# Worst-case gate bias of a short p-channel transistor

**Problem.** A p-channel transistor is held at a fixed drain voltage $V_{DS}$, while $V_{GS}$ is varied between the threshold voltage $V_T$ and $V_{DS}$. The worst-case bias is the $V_{GS}$ in this window at which the substrate current $I_{sub}$ is largest.

1. Derive $I_{sub}$ as a function of gate bias in the local-field model.
2. Find the condition under which $I_{sub}$ still rises with gate bias at $V_{GS}=V_{DS}$.
3. Show how the worst-case bias moves to $V_{GS}=V_{DS}$ as the channel is shortened.
4. Evaluate the result for a model transistor with a high saturation field.

## Conventions and premises

All voltages, fields and currents are magnitudes. Voltages are referred to the source, which is tied to the n-type body. The channel carriers are holes, and $I_{sub}$ is carried by the electrons that impact ionisation releases into the body. Write

$$u=V_{GS}-V_T,\qquad U=V_{DS}-V_T,\qquad 0<u\le U,\qquad V_T>0 .$$

- **P1, gradual section.** From the source to the saturation point the channel has length $L$, independent of bias. The mobile charge per area is $C(u-V)$ at channel potential $V$, with constant $C$ and $V_T$.
- **P2, velocity.** For $E\le E_{sat}$ the hole velocity is $v=\mu E/(1+E/E_{sat})$. For $E\ge E_{sat}$ it is $v=\mu E_{sat}/2$. Both $\mu$ and $E_{sat}$ are constants. The saturation point is where $E=E_{sat}$, and the potential there is $V_s$.
- **P3, drain section.** The remaining voltage $D=V_{DS}-V_s$ drops in a section adjoining the gradual one. Its field is represented by $E(y)=E_m e^{-y/l}$, where $y$ is the distance from the peak towards the source and $l$ is a constant length. Integrals over the section are extended to $y\to\infty$.
- **P4, ionisation.** A hole creates $A\,e^{-B/E}$ pairs per length at the local field $E$, with constants $A$ and $B$. Secondary carriers create no further pairs.

## Solution

### (a) Saturation voltage and channel current

For width $W$, the current in the gradual section is $I=WC(u-V)v$. With $E=dV/dx$, P2 gives

$$I\left(1+\frac{1}{E_{sat}}\frac{dV}{dx}\right)=WC\mu\,(u-V)\frac{dV}{dx}.$$

Integrate from $x=0$, $V=0$ to $x=L$, $V=V_s$, and set $a=E_{sat}L$:

$$I\,\frac{a+V_s}{E_{sat}}=WC\mu\left(uV_s-\frac{V_s^2}{2}\right).$$

At the saturation point the velocity is $\mu E_{sat}/2$, so also

$$I=\frac{WC\mu E_{sat}}{2}\,(u-V_s).$$

Eliminating $I$ gives

$$(u-V_s)(a+V_s)=2uV_s-V_s^2 .$$

The left side is $ua+uV_s-aV_s-V_s^2$. The terms $V_s^2$ cancel, and $ua=(u+a)V_s$ remains. Hence

$$V_s=\frac{au}{a+u},\qquad u-V_s=\frac{u^2}{a+u},\qquad I=\frac{WC\mu E_{sat}}{2}\,\frac{u^2}{a+u}.$$

Since $V_s<u\le U$, we have $D>V_{DS}-U=V_T>0$. The drain section therefore carries a positive voltage throughout the window.

### (b) Substrate current

The voltage across the drain section fixes the peak field:

$$D=\int_0^\infty E_m e^{-y/l}\,dy=E_m l\quad\Rightarrow\quad E_m=\frac{D}{l}.$$

By P4, $I_{sub}=I\int_0^\infty A\,e^{-B/E(y)}dy$. Substitute $t=B/E(y)=z\,e^{y/l}$, where $z=B/E_m=Bl/D$. Then $dy=l\,dt/t$ and

$$I_{sub}=I\,A\,l\,E_1(z),\qquad E_1(z)=\int_z^\infty\frac{e^{-t}}{t}\,dt .$$

Integration by parts gives $E_1(z)=e^{-z}/z-\int_z^\infty e^{-t}t^{-2}dt$. Keeping the first term defines the closed local-field law

$$I_{sub}=\frac{A}{B}\,I\,D\,\exp\!\left(-\frac{Bl}{D}\right).$$

Parts (c) to (e) use this law. Part (f) shows what carries over to the full integral.

### (c) Slope with gate bias

At fixed $V_{DS}$ and $V_T$, a change of $V_{GS}$ is a change of $u$. The two factors of $I_{sub}$ respond in opposite directions. The channel current rises:

$$\frac{d\ln I}{du}=\frac{2}{u}-\frac{1}{a+u}=\frac{u+2a}{u(u+a)}.$$

The saturation voltage rises as well, which lowers $D$:

$$\frac{dV_s}{du}=\frac{a^2}{(a+u)^2},\qquad \frac{dD}{du}=-\frac{a^2}{(a+u)^2}.$$

Since $\ln I_{sub}=\ln I+\ln D-Bl/D+\text{const}$,

$$\frac{d\ln I_{sub}}{du}=\frac{u+2a}{u(u+a)}-\frac{a^2}{(a+u)^2}\left(\frac1D+\frac{Bl}{D^2}\right).$$

Take out the positive factor $a^2/(a+u)^2$:

$$\frac{d\ln I_{sub}}{du}=\frac{a^2}{(a+u)^2}\,G(u;a),$$

$$G(u;a)=\frac{(u+2a)(u+a)}{u\,a^2}-\frac1D-\frac{Bl}{D^2}.$$

The slope has the sign of $G$. Thus $I_{sub}$ still rises with gate bias at $V_{GS}=V_{DS}$ if and only if

$$\boxed{\;\frac{(u+2a)(u+a)}{u\,a^2}>\frac1D+\frac{Bl}{D^2}\quad\text{at }u=U=V_{DS}-V_T\;}$$

Both sides are inverse voltages. At this bias $D=V_T+U^2/(a+U)$.

### (d) Threshold in channel length

A positive slope at the end of the window does not by itself make the end the largest point of the window. Two monotonicity properties of $G$ settle the matter. Expand the first term:

$$G(u;a)=\frac{u}{a^2}+\frac3a+\frac2u-\frac1D-\frac{Bl}{D^2}.$$

**Dependence on $a$.** With $\partial V_s/\partial a=u^2/(a+u)^2$,

$$\frac{\partial G}{\partial a}=-\frac{2u}{a^3}-\frac{3}{a^2}-\frac{u^2}{(a+u)^2}\left(\frac1{D^2}+\frac{2Bl}{D^3}\right)<0 .$$

At every gate bias, a shorter channel makes $G$ larger.

**Dependence on $u$.** Similarly,

$$\frac{\partial G}{\partial u}=\frac1{a^2}-\frac2{u^2}-\frac{a^2}{(a+u)^2}\left(\frac1{D^2}+\frac{2Bl}{D^3}\right).$$

For $u\le\sqrt2\,a$ the first two terms add to zero or less and the third is negative. Hence $G$ falls strictly with $u$ there.

**Existence of the threshold.** At $u=U$, $G\to+\infty$ as $a\to0$, because $u/a^2$ diverges while $D\to V_{DS}$. As $a\to\infty$, $V_s\to U$ and $D\to V_T$, so

$$G(U;a)\to\frac2U-\frac1{V_T}-\frac{Bl}{V_T^2}.$$

If this limit is negative, the strict fall with $a$ gives one zero $a_c$. The boxed inequality then holds for $a<a_c$ and fails for $a\ge a_c$. The corresponding length is

$$L_c=\frac{a_c}{E_{sat}} .$$

If the limit is zero or positive, the boxed inequality holds for every $L$.

### (e) Migration of the maximum

Let $a_c$ exist and satisfy $U\le\sqrt2\,a_c$. This can be checked before $a_c$ is known. Because $G(U;a)$ falls with $a$, it is equivalent to $G(U;U/\sqrt2)\ge0$. At $a=U/\sqrt2$ the saturation voltage is $(\sqrt2-1)U$, so the condition reads

$$\frac{4+3\sqrt2}{U}\ge\frac1{D_0}+\frac{Bl}{D_0^2},\qquad D_0=V_{DS}-(\sqrt2-1)\,U .$$

**Long channel, $a>a_c$.** Here $U<\sqrt2\,a$, so $G$ falls strictly over the whole window. It starts at $+\infty$ for $u\to0$, because of the term $2/u$, and ends at $G(U;a)<0$. It therefore has one zero $u^*(a)<U$. The current rises below $u^*$ and falls above it, so the worst-case bias is $V_{GS}=V_T+u^*$, inside the window.

**Shortening the channel.** Take $a_c<a_1<a_2$. Since $G$ falls with $a$,

$$G(u^*(a_2);a_1)>G(u^*(a_2);a_2)=0 ,$$

so $u^*(a_1)>u^*(a_2)$: the maximum moves to higher gate bias. It also reaches the end of the window continuously. For any small $\varepsilon>0$, $G(U-\varepsilon;a_c)>0$, and by continuity $G(U-\varepsilon;a)>0$ for $a$ close enough to $a_c$. Then $U-\varepsilon<u^*(a)<U$, and $u^*\to U$ as $a\to a_c$ from above.

**Short channel, $a\le a_c$.** At $a=a_c$, $G$ falls strictly with $u$ and vanishes at $U$, so it is positive for all $u<U$. A smaller $a$ raises $G$ everywhere. The current therefore rises throughout the window, and its largest value lies at

$$V_{GS}=V_{DS}\qquad\text{for all }L\le L_c .$$

This completes the migration under the stated condition on $U$.

### (f) What the full ionisation integral changes

For the full integral, $\ln D-Bl/D$ is replaced by $\ln E_1(Bl/D)$. Since $dE_1/dz=-e^{-z}/z$ and $dz/dD=-z/D$,

$$\frac{d}{dD}\ln E_1(z)=\frac{1}{D}\,\frac{e^{-z}}{E_1(z)} .$$

The closed law has $(1+z)/D$ in this place. To compare them, note that

$$\frac{d}{dt}\left(-\frac{e^{-t}}{1+t}\right)=\frac{e^{-t}}{t}\left(1-\frac1{(1+t)^2}\right)<\frac{e^{-t}}{t}.$$

Integration from $z$ to infinity gives $e^{-z}/(1+z)<E_1(z)$, hence $e^{-z}/E_1(z)<1+z$. The full integral therefore penalises the loss of $D$ less than the closed law does. Wherever the closed law gives a rising current, so does the full integral. In particular, for $L\le L_c$ the worst-case bias lies at $V_{GS}=V_{DS}$ in both versions.

### (g) Numerical illustration

Consider a model p-channel transistor at $V_{DS}$ = 1.2 V. The assumed parameters are $V_T$ = 0.3 V, a high saturation field $E_{sat}$ = 0.01 V/nm, $B$ = 0.25 V/nm and $l$ = 15 nm. All results below belong to this model.

**Preparation.** The window ends at $U$ = 0.900 V, and $Bl$ = 3.75 V.

**Checks.** The limit of $G(U;a)$ for a long channel is −42.8 V⁻¹. It is negative, so a threshold exists. The condition of part (e) compares 9.16 V⁻¹ on the left with 6.69 V⁻¹ on the right and is met.

**Threshold.** Solving $G(U;a)=0$ gives $a_c$ = 0.790 V and

$L_c=a_c/E_{sat}$ = 79.0 nm.

**Three channel lengths.** "Left" and "right" are the two sides of the boxed inequality. The last column is $I_{sub}$ at $V_{GS}=V_{DS}$ divided by $I_{sub}$ at $V_{GS}=V_{DS}/2$.

| $L$ (nm) | $a$ (V) | Left (V⁻¹) | Right (V⁻¹) | Worst-case $V_{GS}$ (V) | Current ratio |
|---|---|---|---|---|---|
| 200 | 2 | 3.95 | 12.9 | 0.722 | 0.369 |
| 100 | 1 | 6.12 | 8.49 | 0.921 | 1.27 |
| 50 | 0.500 | 11.8 | 6.00 | 1.2 | 2.54 |

For the two longer channels the left side is the smaller one, and the maximum lies inside the window. For the 50 nm channel the inequality holds, and the worst-case bias is $V_{GS}=V_{DS}$.

The maximum of the substrate current moves to higher gate bias when the channel is shortened from 200 nm to 100 nm, and at 50 nm the current rises right up to $V_{GS}=V_{DS}$. The curves show $I_{sub}$ from the closed local-field law against $V_{GS}$, each divided by its largest value in the window. Held fixed are $V_{DS}$ = 1.2 V, $V_T$ = 0.3 V, $E_{sat}$ = 0.01 V/nm, $B$ = 0.25 V/nm and $l$ = 15 nm.

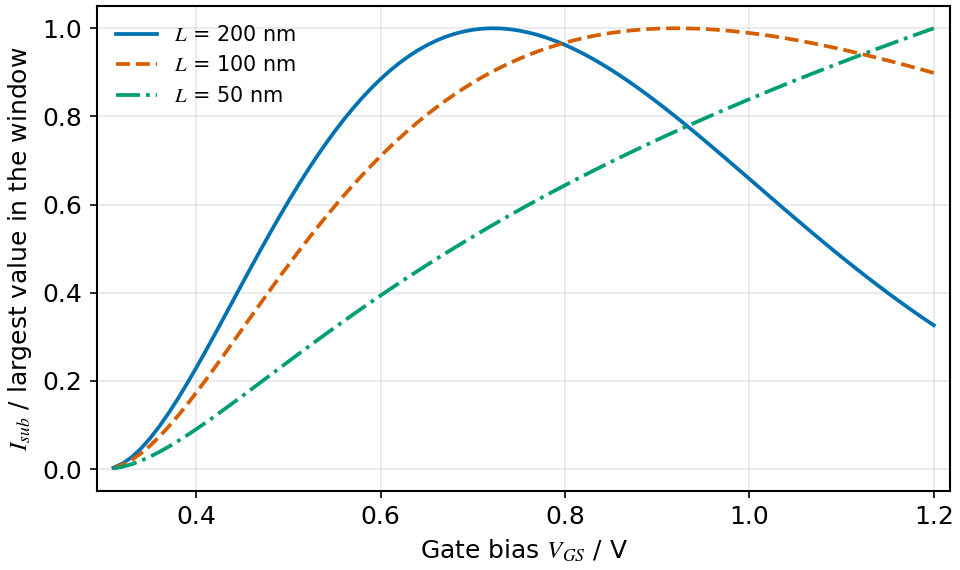

In this shortest channel, raising $V_{GS}$ from $V_{DS}/2$ to $V_{DS}$ lowers the peak field $D/l$ from 0.0675 V/nm to 0.0586 V/nm. The channel current grows by a factor of 5.14, which outweighs the loss of ionisation per hole.

The value of $a_c$ depends on $V_{DS}$, $V_T$ and $Bl$, but not on $E_{sat}$. With these held fixed, $L_c$ is inversely proportional to $E_{sat}$: doubling the saturation field halves the length below which the worst-case bias sits at equal gate and drain voltages.